# Temperature window of a single-trap disturbance in DRAM

## Statement

A trap beside the channel of an access transistor holds one electron when its row closes at time $t=0$. The electron disturbs a neighbouring cell, the victim, if it is emitted between $t_1$ and $t_2$, with $0<t_1<t_2$. Let $\tau$ be the mean emission time and $r=t_2/t_1$. Under the premises below, the following holds.

**Yield.** The probability that one row closing sends the electron to the victim is

$$Y(\tau)=e^{-t_1/\tau}-e^{-t_2/\tau}. \tag{1}$$

**Worst emission time.** $Y$ has a single maximum, at

$$\tau^*=\frac{t_2-t_1}{\ln(t_2/t_1)},\qquad t_1<\tau^*<t_2, \tag{2}$$

and its height depends on $r$ alone:

$$Y^*=Y(\tau^*)=(r-1)\,r^{-r/(r-1)}. \tag{3}$$

**Worst temperature.** If $\tau=\tau_0\,e^{E_a/kT}$ and $\tau^*>\tau_0$, the yield as a function of temperature has a single maximum, at

$$T^*=\frac{E_a}{k\,\ln(\tau^*/\tau_0)}. \tag{4}$$

**Window.** For each level $f$ with $0<f<1$ there are exactly two emission times $\tau_-<\tau^*<\tau_+$ at which $Y=fY^*$. If $\tau_->\tau_0$, the yield exceeds $fY^*$ precisely for $T_{\rm low}<T<T_{\rm high}$, where

$$T_{\rm low}=\frac{E_a}{k\ln(\tau_+/\tau_0)},\qquad T_{\rm high}=\frac{E_a}{k\ln(\tau_-/\tau_0)}, \tag{5}$$

$$\frac1{T_{\rm low}}-\frac1{T_{\rm high}}=\frac{k}{E_a}\ln\frac{\tau_+}{\tau_-}. \tag{6}$$

The ratio $\tau_+/\tau_-$ depends on $r$ and $f$ alone.

## Premises and conventions

$T$ is the absolute temperature, $k$ the Boltzmann constant and $\ln$ the natural logarithm. The yield counts one electron and one row closing.

1. The trap is occupied with probability 1 at $t=0$, at every temperature considered.
2. For $0\le t\le t_2$ the occupied trap emits at the constant rate $1/\tau$, and an emitted electron is not recaptured.
3. An electron emitted in $t_1<t<t_2$ reaches the victim with probability 1. An electron emitted at any other time does not reach it. The time that counts is the time of emission, not of arrival.
4. The temperature is constant during the interval, and $\tau=\tau_0e^{E_a/kT}$ with positive $E_a$ and $\tau_0$ that do not depend on $T$.
5. The times $t_1$ and $t_2$ do not depend on $T$.

## Proof

### Step 1: the yield

Let $n(t)$ be the probability that the trap is still occupied at time $t$. Premises 1 and 2 give

$$\frac{dn}{dt}=-\frac{n}{\tau},\qquad n(0)=1,\qquad\text{hence}\qquad n(t)=e^{-t/\tau}.$$

The probability of emission between $t$ and $t+dt$ is the loss of occupation, $-dn=(1/\tau)e^{-t/\tau}dt$. By premise 3 the yield is the sum of these probabilities over the interval:

$$Y=\int_{t_1}^{t_2}\frac{e^{-t/\tau}}{\tau}\,dt=\Big[-e^{-t/\tau}\Big]_{t_1}^{t_2}=e^{-t_1/\tau}-e^{-t_2/\tau}.$$

This is (1). The remaining probability has two parts: $1-e^{-t_1/\tau}$ for emission before the interval, and $e^{-t_2/\tau}$ for a trap still occupied at its end.

### Step 2: the maximum over the emission time

Since $d(-t_i/\tau)/d\tau=t_i/\tau^2$, differentiation of (1) gives

$$\frac{dY}{d\tau}=\frac{t_1}{\tau^2}e^{-t_1/\tau}-\frac{t_2}{\tau^2}e^{-t_2/\tau}
=\frac{t_1}{\tau^2}e^{-t_1/\tau}\left[1-r\,e^{-(t_2-t_1)/\tau}\right]. \tag{7}$$

The factor before the bracket is positive, so the bracket sets the sign. It is positive when $(t_2-t_1)/\tau>\ln r$, which means $\tau<\tau^*$ with $\tau^*$ from (2). It vanishes at $\tau=\tau^*$ and is negative for $\tau>\tau^*$. Thus $Y$ rises strictly up to $\tau^*$ and falls strictly beyond it, which makes $\tau^*$ the single maximum.

To locate $\tau^*$, write the logarithm as an integral:

$$\frac1{\tau^*}=\frac{1}{t_2-t_1}\int_{t_1}^{t_2}\frac{dt}{t}.$$

The right side is the average of $1/t$ over the interval. It lies strictly between $1/t_2$ and $1/t_1$, so $t_1<\tau^*<t_2$.

### Step 3: the height of the maximum

From (2), $t_1/\tau^*=\ln r/(r-1)$ and $t_2/\tau^*=r\ln r/(r-1)$. Therefore

$$Y^*=r^{-1/(r-1)}-r^{-r/(r-1)}.$$

Because $-1/(r-1)=1-r/(r-1)$, the first term equals $r\cdot r^{-r/(r-1)}$. Taking out the common factor gives (3).

### Step 4: from emission time to temperature

Premise 4 gives

$$\frac{d\tau}{dT}=-\frac{E_a}{kT^2}\,\tau<0 .$$

As $T$ runs from $0$ to $\infty$, $\tau$ falls strictly from $\infty$ towards $\tau_0$ and takes each value above $\tau_0$ once. If $\tau^*>\tau_0$, there is exactly one temperature with $\tau(T^*)=\tau^*$. Taking the logarithm of $\tau^*=\tau_0e^{E_a/kT^*}$ gives $E_a/kT^*=\ln(\tau^*/\tau_0)$, which is (4).

By the chain rule, $dY/dT=(dY/d\tau)(d\tau/dT)$. Below $T^*$ we have $\tau>\tau^*$, both factors are negative, and the yield rises with temperature. Above $T^*$ the first factor is positive and the second negative, so the yield falls. Hence $T^*$ is the single maximum over temperature.

### Step 5: the edges of the window

Both exponentials in (1) tend to 0 for $\tau\to0^+$, and both tend to 1 for $\tau\to\infty$. So $Y\to0$ at both ends. $Y$ is continuous and strictly monotonic on each side of $\tau^*$, so it passes the level $fY^*$ exactly once on each side. This defines $\tau_-$ and $\tau_+$.

With $s=\tau/\tau^*$ and the ratios of step 3, the condition $Y=fY^*$ becomes

$$r^{-1/[(r-1)s]}-r^{-r/[(r-1)s]}=f\,(r-1)\,r^{-r/(r-1)}. \tag{8}$$

This equation contains no parameter except $r$ and $f$. Its two roots $s_\pm=\tau_\pm/\tau^*$, and with them $\tau_+/\tau_-=s_+/s_-$, depend on these two alone.

If $\tau_->\tau_0$, the relation between $\tau$ and $T$ can be inverted at both edges, which gives (5). The longer time $\tau_+$ belongs to the lower temperature. Subtracting the reciprocals of the two expressions in (5) cancels $\tau_0$ and leaves (6).

### Step 6: the shape near the maximum

Let $\theta=\ln(\tau/\tau^*)$, which by premise 4 equals $(E_a/k)(1/T-1/T^*)$. Put $x_i=t_i/\tau$, so that $dx_i/d\theta=-x_i$. Then

$$\frac{dY}{d\theta}=x_1e^{-x_1}-x_2e^{-x_2},\qquad
\frac{d^2Y}{d\theta^2}=-x_1(1-x_1)e^{-x_1}+x_2(1-x_2)e^{-x_2}.$$

At the maximum the first derivative vanishes, so $x_1e^{-x_1}=x_2e^{-x_2}=g$. The second derivative becomes $g(x_1-x_2)$, while $Y^*=g/x_1-g/x_2=g(x_2-x_1)/(x_1x_2)$. Their quotient is $-x_1x_2$, and Taylor's theorem gives

$$\frac{Y}{Y^*}=1-\frac{r(\ln r)^2}{2(r-1)^2}\,\theta^2+O(\theta^3). \tag{9}$$

The leading drop is therefore symmetric in $1/T$ about $1/T^*$.

## Consequences for timing and prefactor

Multiplying both $t_1$ and $t_2$ by $\lambda>1$ multiplies $\tau^*$ by $\lambda$ and leaves $r$ and $Y^*$ unchanged. By (4), $1/T^*$ grows by $(k/E_a)\ln\lambda$. A proportionally slower timing moves the maximum to a lower temperature without changing its height.

Multiplying $\tau_0$ by $\lambda>1$, with $\lambda\tau_0<\tau^*$, lowers $1/T^*$ by the same amount. The maximum then moves to a higher temperature, again at constant height.

## Numerical illustration: a shallow trap in a cooled cell

Consider a model cell at 150 K with a trap of activation energy $E_a=$ 0.15 eV. The remaining parameters are assumed: a prefactor $\tau_0=$ 10⁻¹³ s, and an interval from $t_1=$ 5 ns to $t_2=$ 30 ns after row closing. The results belong to this model.

**Maximum.** The ratio is $r=$ 6.0. Equation (2) gives $\tau^*=$ 14.0 ns, which lies between $t_1$ and $t_2$ and above $\tau_0$. Equation (3) gives $Y^*=$ 0.582, and (4) gives

$T^*=$ 146.9 K.

**Half-height window.** For $f=1/2$ the roots of (8) are $s_-=$ 0.291 and $s_+=$ 4.75. The corresponding emission times are $\tau_-=$ 4.06 ns and $\tau_+=$ 66.3 ns. By (5) the yield exceeds half its maximum between $T_{\rm low}=$ 129.9 K and $T_{\rm high}=$ 164.0 K.

**The cell at its operating temperature.** At 150 K the emission time is $\tau=$ 11.0 ns. The electron has three possible fates:

| Fate of the electron | Expression | Probability |
|---|---|---|
| emitted before $t_1$ | $1-e^{-t_1/\tau}$ | 0.366 |
| emitted between $t_1$ and $t_2$, reaches the victim | $e^{-t_1/\tau}-e^{-t_2/\tau}$ | 0.569 |
| still trapped at $t_2$ | $e^{-t_2/\tau}$ | 0.0647 |

The cell operates inside the half-height window and above $T^*$. Its yield is 97.7 % of the maximum. Cooling it from 150 K to $T^*$ raises the disturbance, because the yield falls with temperature above $T^*$. Cooling below $T_{\rm low}$ brings the yield under half its maximum.

Temperature is varied in the plot of the yield $Y$, with $E_a=$ 0.15 eV, $\tau_0=$ 10⁻¹³ s, $t_1=$ 5 ns and $t_2=$ 30 ns held fixed. The yield has a single maximum at $T^*$ and crosses half its height at $T_{\rm low}$ and $T_{\rm high}$, the edges of the window.

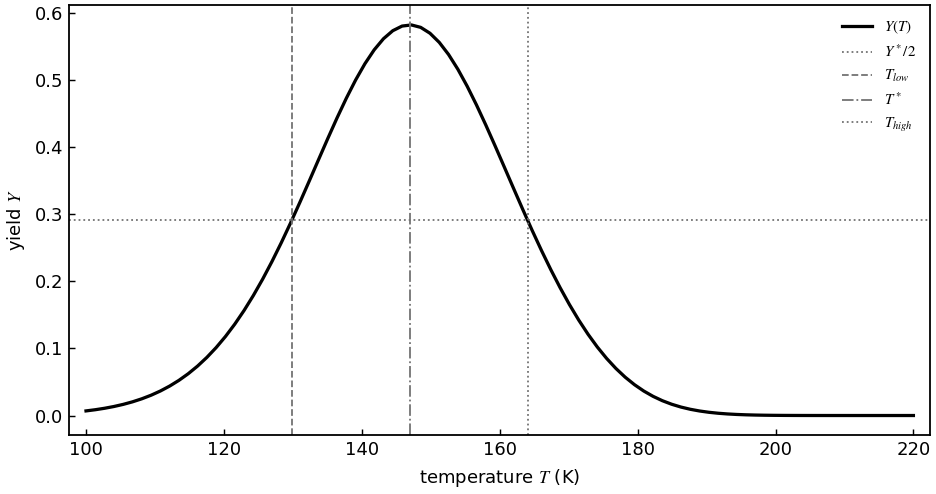

**Influence of the assumed prefactor.** With $\tau_0$ ten times larger and all else unchanged, (4) gives a worst temperature of 182.4 K. The height $Y^*$ remains the same, since (3) does not contain $\tau_0$.